Dear colleague,

The plasmon frequency of a sheet of electrons rises from zero as $\sqrt q$, where $q$ is the wave number, and in the adiabatic local-density approximation exchange and correlation first enter its square at order $q^2$. I derive both statements for you from time-dependent density functional theory (TDDFT), obtain the leading term for a Dirac band as well, and finish with numbers for a model of the surface band of a silver monolayer on Si(111).

## Premises and conventions

I use SI units and abbreviate $e_0^2=e^2/(4\pi\varepsilon_0)$, with $e>0$ the elementary charge. Potentials written $U$ or $V$ are potential energies of an electron. Perturbations vary as $\exp[i(\mathbf q\cdot\mathbf r-\omega t)]$, with $\mathbf q$ in the plane of the sheet and $\omega>0$. They are switched on slowly from the distant past, which gives $\omega$ an infinitesimal positive imaginary part. The premises are these.

1. The electrons form a uniform, spin-unpolarised sheet of zero thickness in the plane $z=0$, with areal density $n$, on a rigid neutralising background. They occupy one isotropic parabolic band $E_k=\hbar^2k^2/2m$ of band mass $m$, at zero temperature and without scattering by defects or phonons.
2. The half-space $z>0$ is vacuum. The half-space $z<0$ is a dielectric with a real, positive constant $\varepsilon_s$, independent of frequency and wave number. Fields are electrostatic.
3. The response is linear, and the density of the interacting electrons is reproduced by non-interacting Kohn–Sham electrons moving in the sum of the external, Hartree and exchange-correlation potentials.
4. The exchange-correlation potential is that of the adiabatic local-density approximation: $U_{xc}=d\mathcal E_{xc}/dn$, evaluated at the local, instantaneous density. Here $\mathcal E_{xc}(n)$ is the exchange-correlation energy per unit area of the uniform sheet.

In the uniform ground state the Kohn–Sham potential is constant, so the orbitals are plane waves filling a disc of radius $k_F$. Counting both spins, the density, the Fermi velocity and the density of states per unit area are

$$n=\frac{k_F^2}{2\pi},\qquad v_F=\frac{\hbar k_F}{m},\qquad N_0=\frac{m}{\pi\hbar^2}.$$

They obey $N_0v_F^2/2=n/m$, a relation I shall use twice.

## The condition for a collective mode

A density wave of amplitude $\delta n$ carries the sheet charge $-e\,\delta n$. On either side of the sheet the electrostatic potential satisfies Laplace's equation. The solution that is continuous at $z=0$ and decays away from the sheet has the amplitude $\Phi_0e^{-q|z|}$. By Gauss's law the jump of the normal displacement field equals the sheet charge:

$$\varepsilon_0(1+\varepsilon_s)\,q\,\Phi_0=-e\,\delta n .$$

The Hartree potential is $\delta U_H=-e\Phi_0=V(q)\,\delta n$, with

$$V(q)=\frac{2\pi e_0^2}{\varepsilon q},\qquad \varepsilon=\frac{1+\varepsilon_s}{2}. \tag{1}$$

The dielectric constant you need for a surface band is therefore the mean of those of the vacuum and the substrate.

Linearising premise 4 gives $\delta U_{xc}=f_{xc}\,\delta n$, where the kernel $f_{xc}=d^2\mathcal E_{xc}/dn^2$ is real and independent of $q$ and $\omega$. Let $\chi_0(q,\omega)$ be the density response of the Kohn–Sham electrons to the total potential acting on them. Premise 3 then reads

$$\delta n=\chi_0\,[\,\delta U_{\rm ext}+(V+f_{xc})\,\delta n\,].$$

Solving for $\delta n$ gives the response to the external potential that you apply,

$$\chi=\frac{\delta n}{\delta U_{\rm ext}}=\frac{\chi_0}{1-(V+f_{xc})\chi_0}.$$

A collective mode is a density oscillation that persists without an external potential. It is a zero of this denominator:

$$1=\left(\frac{2\pi e_0^2}{\varepsilon q}+f_{xc}\right)\chi_0(q,\omega). \tag{2}$$

## The Kohn–Sham response of the sheet

First-order time-dependent perturbation theory for plane waves gives

$$\chi_0=2\int\frac{d^2k}{(2\pi)^2}\,\frac{\theta_{\mathbf k}-\theta_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}},$$

where the factor 2 counts spin and the occupation $\theta_{\mathbf k}$ is 1 inside the Fermi disc and 0 outside. In the term containing $\theta_{\mathbf k+\mathbf q}$ I substitute $\mathbf k\to-\mathbf k-\mathbf q$. Since energies and occupations are even in $\mathbf k$, both terms become integrals over the same disc:

$$\chi_0=2\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\left[\frac{1}{\hbar\omega-\Delta}-\frac{1}{\hbar\omega+\Delta}\right],\qquad \Delta=E_{\mathbf k+\mathbf q}-E_{\mathbf k}. \tag{3}$$

Introduce the dimensionless variables

$$u=\frac{\omega}{v_Fq},\qquad s=\frac{q}{2k_F},\qquad \rho=\frac{k}{k_F},$$

and let $\varphi$ be the angle between $\mathbf k$ and $\mathbf q$. Then $\Delta=\hbar v_Fq\,(\rho\cos\varphi+s)$. Its largest value, reached at $\rho=1$ and $\varphi=0$, is the upper edge of the electron–hole continuum,

$$\hbar\omega_+=\hbar v_Fq+\frac{\hbar^2q^2}{2m}.$$

I look for the plasmon above this edge, at $u>1+s$. No denominator in (3) vanishes there, so $\chi_0$ is real and a root of (2) is an undamped mode. In the new variables,

$$\chi_0=\frac{N_0}{4\pi s}\int_0^1\rho\,d\rho\int_0^{2\pi}d\varphi\left[\frac{1}{u-s-\rho\cos\varphi}-\frac{1}{u+s+\rho\cos\varphi}\right].$$

Both terms are of one type. For $a>1$, doing the angular integral first,

$$\int_0^1\rho\,d\rho\int_0^{2\pi}\frac{d\varphi}{a\mp\rho\cos\varphi}=2\pi\int_0^1\frac{\rho\,d\rho}{\sqrt{a^2-\rho^2}}=2\pi\left(a-\sqrt{a^2-1}\right).$$

Putting $a=u-s$ in the first term and $a=u+s$ in the second, I obtain

$$\chi_0=N_0\left[\frac{W_+-W_-}{2s}-1\right],\qquad W_\pm=\sqrt{(u\pm s)^2-1}. \tag{4}$$

The quotient $(W_+-W_-)/2s$ is the mean of the function $a/\sqrt{a^2-1}$ over the interval $u-s<a<u+s$. That function exceeds 1 and decreases towards 1 as $a$ grows. Hence $\chi_0$ is positive above the continuum and falls monotonically to zero with increasing frequency. Equation (2) thus has at most one root there for each $q$, and a root requires $V+f_{xc}>0$. It also follows that making the kernel more negative lowers the frequency of the root, because (2) then demands a larger $\chi_0$.

The same mean gives the high-frequency expansion. Averaging $1+1/(2a^2)+3/(8a^4)+\dots$ over the interval yields $\chi_0/N_0=1/(2u^2)+(3/8+s^2/2)/u^4+\dots$ With $N_0v_F^2/2=n/m$ this becomes

$$\chi_0=\frac{nq^2}{m\omega^2}\left[1+\frac{\tfrac34v_F^2q^2+(\hbar q^2/2m)^2}{\omega^2}+O(\omega^{-4})\right].$$

The prefactor depends on the band through $n/m$, and the Fermi velocity enters at the next order with the coefficient $3/4$. To keep track of everything beyond these terms, I solve (2) with the unexpanded form (4).

## Solving the mode condition

Define the dimensionless coupling

$$g=N_0(V+f_{xc})=\frac{q_{TF}}{q}+N_0f_{xc},\qquad q_{TF}=\frac{2me_0^2}{\varepsilon\hbar^2},$$

where $q_{TF}$ is the Thomas–Fermi wave number of the sheet. Take $g>0$, as a root requires, and write $\lambda=1+1/g$. Equations (2) and (4) combine to

$$W_+-W_-=2s\lambda .$$

The definition of $W_\pm$ gives $W_+^2-W_-^2=4us$. Dividing this by the preceding equation gives $W_++W_-=2u/\lambda$, and therefore

$$W_\pm=\frac{u}{\lambda}\pm s\lambda .$$

On squaring either relation, the terms $\pm2us$ cancel between the two sides. What remains is $u^2(1-\lambda^{-2})=1+s^2(\lambda^2-1)$, or

$$u^2=\frac{\lambda^2}{\lambda^2-1}+s^2\lambda^2 .$$

Since $\lambda^2-1=(1+2g)/g^2$, the dispersion in closed form is

$$\omega^2=v_F^2q^2\,(1+g)^2\left[\frac{1}{1+2g}+\frac{s^2}{g^2}\right]. \tag{5}$$

Squaring discards a sign, so I must require that $W_-=u/\lambda-s\lambda$ be positive. This means $u>s\lambda^2$, which on inserting $u^2$ becomes $s(\lambda^2-1)<1$, that is,

$$s\left(\frac2g+\frac1{g^2}\right)<1. \tag{6}$$

Conversely, when (6) holds we have $u>s$ and $(u-s)^2=1+W_-^2>1$, so (5) does lie above the continuum and solves (2).

As $q$ increases from zero, $s$ grows and $g$ falls. While $g$ stays positive, the left side of (6) therefore rises monotonically from zero and without bound. It passes through 1 at a single wave number $q_c$. There $W_-=0$ and $u=1+s$, so the plasmon meets the edge $\omega_+$. The undamped branch occupies the interval $0<q<q_c$.

## The long-wavelength dispersion

Polynomial division gives

$$\frac{(1+g)^2}{1+2g}=\frac g2+\frac34+\frac{1}{4(1+2g)}.$$

Insert this in (5). The first term contributes $v_F^2q^2g/2=(n/m)(V+f_{xc})q^2$, by the relation $N_0v_F^2/2=n/m$. Using (1) for $V$ and $v_Fqs=\hbar q^2/2m$, I arrive at the main result:

$$\boxed{\;\omega^2=\frac{2\pi ne_0^2}{\varepsilon m}\,q+\frac34v_F^2q^2+\frac{nf_{xc}}{m}\,q^2+\mathcal R\;} \tag{7}$$

with the remainder

$$\mathcal R=\frac{v_F^2q^2}{4(1+2g)}+\left(\frac{\hbar q^2}{2m}\right)^2\left(1+\frac1g\right)^2. \tag{8}$$

Equations (7) and (8) hold under premises 1 to 4 for $0<q<q_c$. As $q\to0$ the coupling grows as $q_{TF}/q$, so $\mathcal R$ approaches $v_F^2q^3/(8q_{TF})$. The first three terms of (7) are thus the complete dispersion through order $q^2$. Because $\mathcal R$ is positive, dropping it underestimates the frequency. Because $g$ falls with $q$, the ratio $\mathcal R/q^2$ increases along the branch.

The first term of (7) comes from the $1/q$ of the Coulomb interaction multiplying the $q^2$ of the response. It makes $\omega$ proportional to $\sqrt{nq}$ at small $q$, and it does not contain the kernel. The second term comes from the motion of the electrons within the Fermi disc. The third is the contribution of exchange and correlation at order $q^2$. Setting $f_{xc}=0$, both in this term and in the coupling $g$ that enters $\mathcal R$, gives the random-phase approximation.

For a sheet that obeys premises 1 to 4, you can extract these terms by plotting $\omega^2/q$ against $q$. As $q\to0$ the curve approaches the straight line $A+Bq$, with

$$A=\frac{2\pi ne_0^2}{\varepsilon m},\qquad B=\frac34v_F^2+\frac{nf_{xc}}{m}.$$

Under these premises, which include zero thickness and a constant $\varepsilon_s$, the intercept determines $n/(\varepsilon m)$. If you know $n$ and $\varepsilon$ independently, it fixes $m$ and hence $v_F$, and the initial slope then gives the kernel of this model sheet as $f_{xc}=(m/n)(B-\tfrac34v_F^2)$.

## An explicit kernel

To evaluate $B$ I add a fifth premise: correlation is left out, and $\mathcal E_{xc}$ is the exchange energy of the filled Fermi disc with the interaction (1). The factor $1/2$ for pairs cancels against the sum over the two spins, leaving

$$\mathcal E_x=-\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\int_{k'<k_F}\frac{d^2k'}{(2\pi)^2}\,V(|\mathbf k-\mathbf k'|).$$

At fixed $\mathbf p=\mathbf k-\mathbf k'$, the remaining integration gives the overlap area of two Fermi discs whose centres are a distance $p$ apart. With $x=p/2k_F\le1$, that area is

$$S=4k_F^2\int_x^1\sqrt{1-t^2}\,dt=2k_F^2\left(\arccos x-x\sqrt{1-x^2}\right).$$

The factor $p$ in $d^2p=2\pi p\,dp$ cancels the $1/p$ of the interaction, so

$$\mathcal E_x=-\frac{e_0^2k_F^3}{\pi^2\varepsilon}\int_0^1\left(\arccos x-x\sqrt{1-x^2}\right)dx=-\frac{2e_0^2k_F^3}{3\pi^2\varepsilon},$$

the two parts of the integral being $1$ and $-1/3$. As $k_F^3$ is proportional to $n^{3/2}$, two derivatives with respect to $n$ give

$$f_x=\frac{3\mathcal E_x}{4n^2}=-\frac{2e_0^2}{\varepsilon k_F}. \tag{9}$$

Define the effective Bohr radius $a^*=\varepsilon\hbar^2/(me_0^2)$ and the density parameter $r_s=1/(a^*\sqrt{\pi n})=\sqrt2/(k_Fa^*)$. Then $N_0f_x=-\sqrt2\,r_s/\pi$, and the slope is

$$B=\frac34v_F^2\left(1-\frac{2\sqrt2}{3\pi}\,r_s\right). \tag{10}$$

Exchange reduces the slope by a fraction that grows as the sheet is diluted. With this kernel the slope changes sign at $r_s=3\pi/(2\sqrt2)$, which is 3.33.

## The leading term for doped graphene

For the Dirac model of doped graphene I replace the band of premise 1 by two cones, $E=\pm\hbar v_Dk$, with two spins and two independent valleys. The states have the spinors $(1,\pm e^{i\vartheta})/\sqrt2$, where $\vartheta$ is the direction of $\mathbf k$. The lower cone is full, and the upper one is filled to $E_F=\hbar v_Dk_F>0$, so that the carrier density is $n=k_F^2/\pi$. I keep the interaction (1), assume a kernel that stays bounded as $q\to0$, and work in the range $v_Dq\ll\omega$ and $\hbar\omega<2E_F$.

As in (3), a transition of energy $\Delta$ contributes $2\Delta/[(\hbar\omega)^2-\Delta^2]$, now weighted by the squared overlap of the two spinors. If $\Theta$ is the angle between $\mathbf k$ and $\mathbf k+\mathbf q$, the weight is $\cos^2(\Theta/2)$ within a cone and $\sin^2(\Theta/2)$ between cones. To lowest order in $q$ these weights are $1$ and $q^2\sin^2\varphi/(4k^2)$.

Within the upper cone $|\Delta|\le\hbar v_Dq$, so the denominator reduces to $(\hbar\omega)^2$. In the numerator I expand

$$\Delta=\hbar v_D\left(q\cos\varphi+\frac{q^2\sin^2\varphi}{2k}+\dots\right).$$

The first term vanishes on integration over the angle. The region where $k$ is of order $q$ or less has an area of order $q^2$ and adds a term of order $q^3$ to the integral of $\Delta$. The leading response is therefore

$$\chi_0^{\rm intra}=\frac{8}{(\hbar\omega)^2}\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,\frac{\hbar v_Dq^2\sin^2\varphi}{2k}=\frac{E_Fq^2}{\pi\hbar^2\omega^2}.$$

Transitions from the lower cone need an empty final state, $k>k_F$, and have $\Delta=2\hbar v_Dk$ at lowest order. They give

$$\chi_0^{\rm inter}=-4\int_{k>k_F}\frac{d^2k}{(2\pi)^2}\,\frac{q^2\sin^2\varphi}{4k^2}\,\frac{4\hbar v_Dk}{(2\hbar v_Dk)^2-(\hbar\omega)^2}=-\frac{q^2}{4\pi\hbar\omega}\ln\frac{2E_F+\hbar\omega}{2E_F-\hbar\omega}.$$

At low frequency this tends to $-q^2/(4\pi E_F)$, which is $-(\hbar\omega/2E_F)^2$ times the intraband part. Keeping $\chi_0^{\rm intra}$ and $V$ in (2), I find

$$\omega^2=\frac{2e_0^2E_F}{\varepsilon\hbar^2}\,q=\frac{2e_0^2v_D\sqrt{\pi n}}{\varepsilon\hbar}\,q. \tag{11}$$

On this branch $(v_Dq/\omega)^2$, $(\hbar\omega/2E_F)^2$ and $f_{xc}/V$ all vanish at least as fast as $q$, which justifies each omission and makes (11) the leading term as $q\to0$. At fixed $q$, $\varepsilon$ and $v_D$, the frequency scales as $n^{1/4}$, whereas the parabolic band gives $n^{1/2}$. You can thus distinguish the two bands by varying the density.

## Numbers for a silver monolayer on Si(111)

I model the surface band by the parabolic sheet of premises 1 to 4 with the exchange kernel (9). Its density and mass are assumed parameters: $n$ = 2 × 10¹³ cm$^{-2}$ and $m$ = 0.3 electron masses. The results below therefore belong to this model. For $\varepsilon_s$ I take the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, 300 K), which gives $\varepsilon$ = 6.35.

These inputs yield $k_F$ = 1.12 nm$^{-1}$, $v_F$ = 4.33 × 10⁵ m/s and a Fermi energy of 160 meV. The effective Bohr radius is 1.12 nm, so that $q_{TF}$ = 1.79 nm$^{-1}$, $r_s$ = 1.13 and $N_0f_x$ = −0.507.

In a plot of $(\hbar\omega)^2/q$ against $q$, the intercept is $\hbar^2A$ = 0.0724 eV$^2$ nm. The initial slope $\hbar^2B$ is 0.0608 eV$^2$ nm$^2$ without the kernel and 0.0403 eV$^2$ nm$^2$ with it, a reduction by 33.8 per cent according to (10).

The table gives $\hbar\omega$ in meV as the terms of (7) are added in turn. It then gives the closed form (5), which includes the remainder, and the continuum edge.

| $q$ (nm$^{-1}$) | First term | First two terms | First three terms | Closed form (5) | Edge $\hbar\omega_+$ |
|---|---|---|---|---|---|
| 0.1 | 85.1 | 88.6 | 87.4 | 87.5 | 29.7 |
| 0.2 | 120.3 | 130.0 | 126.8 | 127.1 | 62.0 |
| 0.4 | 170.2 | 196.7 | 188.1 | 190.8 | 134.2 |

By (6), the branch meets the continuum at $q_c$ = 1.01 nm$^{-1}$ and an energy of 418 meV, so all three rows describe an undamped mode. At $q$ = 0.4 nm$^{-1}$ the exchange term lowers the energy by 8.5 meV, and the remainder raises it again by 2.7 meV. At that wave number $\mathcal R$ is 31 per cent of the magnitude of the exchange term in (7). Since $\mathcal R/q^2$ increases with $q$, the exchange term of this model exceeds the whole remainder at that and every smaller wave number.

The energy $\hbar\omega$ of the plasmon is plotted below against $q$ up to $q_c$, together with the partial sums of (7) and the continuum edge, for the same $n$ = 2 × 10¹³ cm$^{-2}$, $m$ = 0.3 electron masses and $\varepsilon$ = 6.35. You can see the closed form (5) rise as $\sqrt q$ and follow the sum of the first three terms closely at small $q$. At larger $q$ the remainder lifts it increasingly above that sum, and it meets the edge at 418 meV.

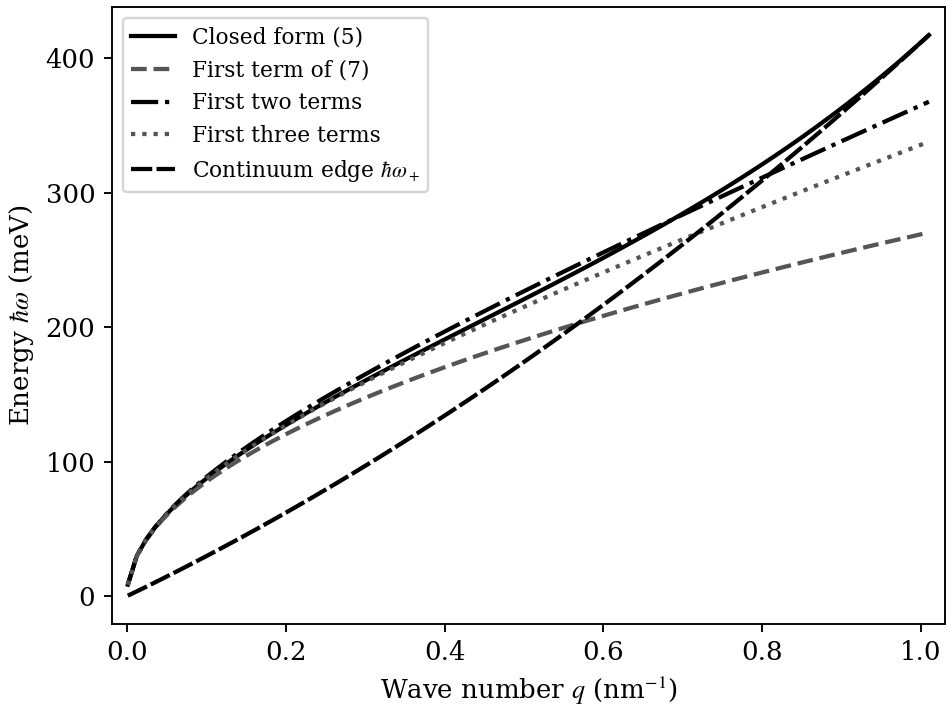

